# Etch time of a transport-limited memory hole

**Result.** A vertical hole of diameter $d$ is etched to depth $H$ by neutrals that reach its bottom by Knudsen flow. The etch time is

$$t(H)=\frac{H}{R_0}\left[1+\frac{3SH}{8d}\right].$$

If the same depth is built from $k$ equal decks, each etched with its own mouth open to the reactor, the summed etch time is

$$t_k(H)=\frac{H}{R_0}\left[1+\frac{3SH}{8dk}\right].$$

The term quadratic in $H$ is divided by $k$, and the linear term is unchanged.

**Conventions.** The depth $z$ is measured downwards from the mouth. $\Gamma(z)$ is the number of neutrals striking unit wall area per unit time at depth $z$, and $\Gamma_0$ is its fixed value at the mouth. $S$ is the probability that a neutral striking the bottom reacts there. $R_0$ is the etch rate at zero depth.

**Premises.**

1. Neutrals collide with the walls and not with each other. The walls are inert and re-emit every neutral by the cosine law.
2. The long-tube flow law is applied at every depth, with $\Gamma=\Gamma_0$ at the mouth and $\Gamma=\Gamma_b$ at the bottom, where $\Gamma_b$ is the flux striking the bottom. End corrections are left out.
3. The neutral flow is steady at each momentary depth.
4. Each reacted neutral removes the same volume $\Omega$ of solid. $S$ and $\Omega$ have the same values in oxide and nitride, so the order of the layers does not enter.

## Problem 1: Flow through a long tube

Show that a linear profile $\Gamma(z)$ in a long inert tube carries the net downward flux, averaged over the cross-section,

$$j=-\frac{4d}{3}\frac{d\Gamma}{dz}.$$

**Solution.** The linear profile is a steady state. A wall element at $z$ receives neutrals from wall elements at $z+u$ and $z-u$ with equal weight. The linear parts of their emission cancel, so the element receives $\Gamma(z)$, which is what it emits.

Now take a point in the cross-section at $z$. A neutral crossing it at angle $\theta$ to the axis last left the wall at a transverse distance $\rho$, hence at an axial distance $\rho\cot\theta$. Downward neutrals come from $z-\rho\cot\theta$ and upward ones from $z+\rho\cot\theta$. Cosine emission gives a flux $\Gamma/\pi$ per unit solid angle and unit area normal to the ray. With azimuth $\varphi$, the net flux at the point is

$$-\frac{2}{\pi}\frac{d\Gamma}{dz}\int_0^{2\pi}\rho\,d\varphi\int_0^{\pi/2}\cos^2\theta\,d\theta
=-\frac12\frac{d\Gamma}{dz}\int_0^{2\pi}\rho\,d\varphi .$$

It remains to average $\rho$ over the cross-section of radius $a=d/2$. For a fixed azimuth, the points lie on parallel chords of length $2\sqrt{a^2-y^2}$, where $y$ is the offset of the chord from the centre. Along a chord, $\rho$ runs from zero to the chord length, which contributes half the length squared:

$$\langle\rho\rangle=\frac{1}{\pi a^2}\int_{-a}^{a}2(a^2-y^2)\,dy=\frac{8a}{3\pi}=\frac{4d}{3\pi}.$$

The azimuthal integral therefore averages to $2\pi\langle\rho\rangle=8d/3$. Half of this is the stated coefficient $4d/3$.

## Problem 2: Flux at the bottom

Show that at momentary depth $z$

$$\frac{\Gamma_b}{\Gamma_0}=\frac{1}{1+3Sz/(4d)}.$$

**Solution.** The ratio follows from equating supply and consumption. Inert walls remove no neutrals, so in steady flow $j$ is the same at every level of the hole. By Problem 1 the profile then falls linearly from $\Gamma_0$ to $\Gamma_b$, and the supply per unit area is $4d(\Gamma_0-\Gamma_b)/(3z)$. The bottom consumes $S\Gamma_b$ per unit area. Hence

$$\frac{4d}{3z}(\Gamma_0-\Gamma_b)=S\Gamma_b
\quad\Longrightarrow\quad
\Gamma_0=\Gamma_b\left(1+\frac{3Sz}{4d}\right).$$

## Problem 3: From flux to etch time

Show that the etch time of a single hole is $t(H)=(H/R_0)[1+3SH/(8d)]$. Find the depth reached after time $t$, and the dependence of the two terms on $S$ at fixed $\Gamma_0$.

**Solution.** The depth reached after time $t$ is

$$z(t)=\frac{4d}{3S}\left[\sqrt{1+\frac{3SR_0t}{2d}}-1\right],$$

and at fixed $\Gamma_0$ the linear term of the etch time varies as $1/S$, while the quadratic term does not depend on $S$.

For the proof, the bottom advances at the rate $\Omega S\Gamma_b$, which equals $R_0=\Omega S\Gamma_0$ at zero depth. With Problem 2,

$$\frac{dz}{dt}=\frac{R_0}{1+3Sz/(4d)}.$$

Separating the variables gives

$$t(H)=\frac{1}{R_0}\int_0^H\left(1+\frac{3Sz}{4d}\right)dz
=\frac{H}{R_0}\left[1+\frac{3SH}{8d}\right].$$

Replacing $H$ by $z$ and taking the positive root of this quadratic equation gives $z(t)$. Inserting $R_0=\Omega S\Gamma_0$ instead gives

$$t(H)=\frac{H}{\Omega S\Gamma_0}+\frac{3H^2}{8d\,\Omega\Gamma_0}.$$

A more reactive bottom shortens the first term. The second term is set by the supply through the tube. The two terms are equal at the depth $H=8d/(3S)$.

## Problem 4: Splitting the hole into decks

The depth $H$ is divided into $k$ decks. The lower decks are sealed while an upper one is etched, and each etch starts at a mouth with flux $\Gamma_0$ and ends at the bottom of its own deck. All decks have the same $d$, $S$ and $R_0$, and etching time alone is counted. Show that equal decks give the shortest total time for a given $k$, and find that time.

**Solution.** The shortest total is

$$t_k(H)=\frac{H}{R_0}\left[1+\frac{3SH}{8dk}\right].$$

Let the deck heights be $h_i$, with $\sum_i h_i=H$. Problem 3 applies to each deck, so the total is

$$\sum_{i=1}^k t(h_i)=\frac{H}{R_0}+\frac{3S}{8dR_0}\sum_{i=1}^k h_i^2 .$$

The sum of squares can be written as

$$\sum_{i=1}^k h_i^2=\frac{H^2}{k}+\sum_{i=1}^k\left(h_i-\frac Hk\right)^2 .$$

The last sum vanishes for equal decks and is positive otherwise, which proves both claims.

Going from $k$ to $k+1$ equal decks saves

$$t_k-t_{k+1}=\frac{3SH^2}{8dR_0}\,\frac{1}{k(k+1)},$$

so each further deck saves less than the one before.

## Problem 5: A deep oxide-nitride hole

A hole of diameter 100 nm is to be etched through an oxide-nitride stack of 6000 nm. The model takes an assumed reaction probability $S=$ 0.1 and an assumed zero-depth rate $R_0=$ 5 nm/s. Find the etch time in one pass, the final rate, the depth reached at half time, and the effect of splitting the stack into equal decks.

**Solution.** In one pass the model hole takes 3900 s, and in two decks it takes 2550 s.

The aspect ratio is $H/d=$ 60, which gives $3SH/(8d)=$ 2.25. The linear term is $H/R_0=$ 1200 s. The quadratic term is 2700 s and is the larger of the two. They would be equal at a depth of 2667 nm.

At full depth the flux ratio of Problem 2 is $\Gamma_b/\Gamma_0=$ 0.182, so the etch rate has fallen from 5 nm/s to 0.909 nm/s. By the depth formula of Problem 3, the first half of the etch time opens 3937 nm, and the second half opens the remaining 2063 nm.

For equal decks, Problem 4 gives:

| Decks $k$ | Quadratic term (s) | Total etch time (s) |
|---|---|---|
| 1 | 2700 | 3900 |
| 2 | 1350 | 2550 |
| 3 | 900.0 | 2100 |
| 4 | 675.0 | 1875 |

Two decks save 1350 s against one pass, and a third deck saves a further 450.0 s. Three is the smallest number of decks for which the quadratic term is below the linear term. These times belong to the model with the assumed $S$ and $R_0$.

The total etch time $t_k(H)$ is plotted against the depth $H$ for one to four equal decks, together with the linear term $H/R_0$, at fixed $d=$ 100 nm, $S=$ 0.1 and $R_0=$ 5 nm/s. The curves start out along the linear term and separate as the hole deepens. Each further deck brings the total closer to that line, but by a smaller step than the one before.

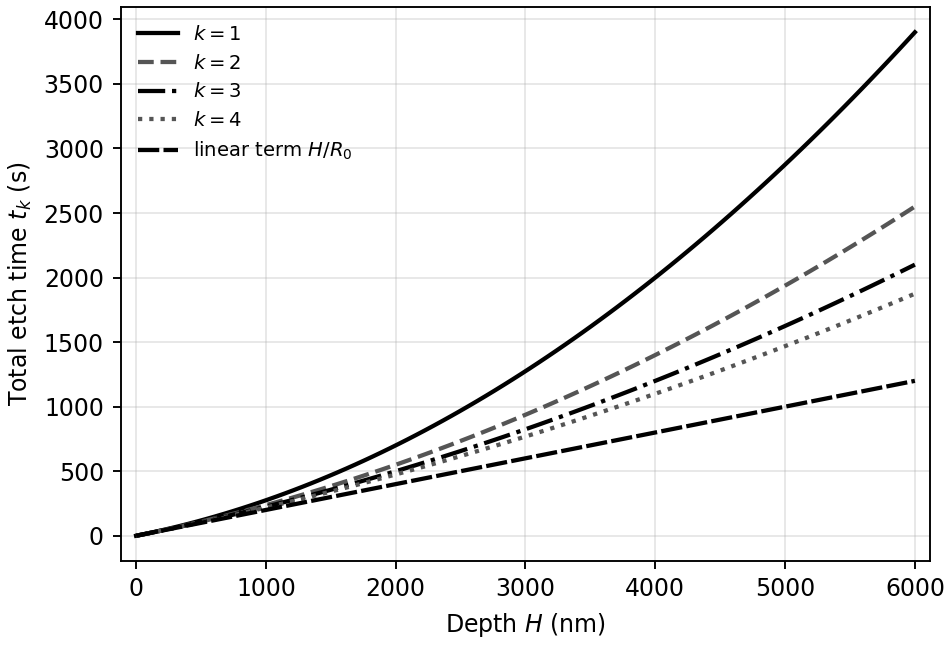

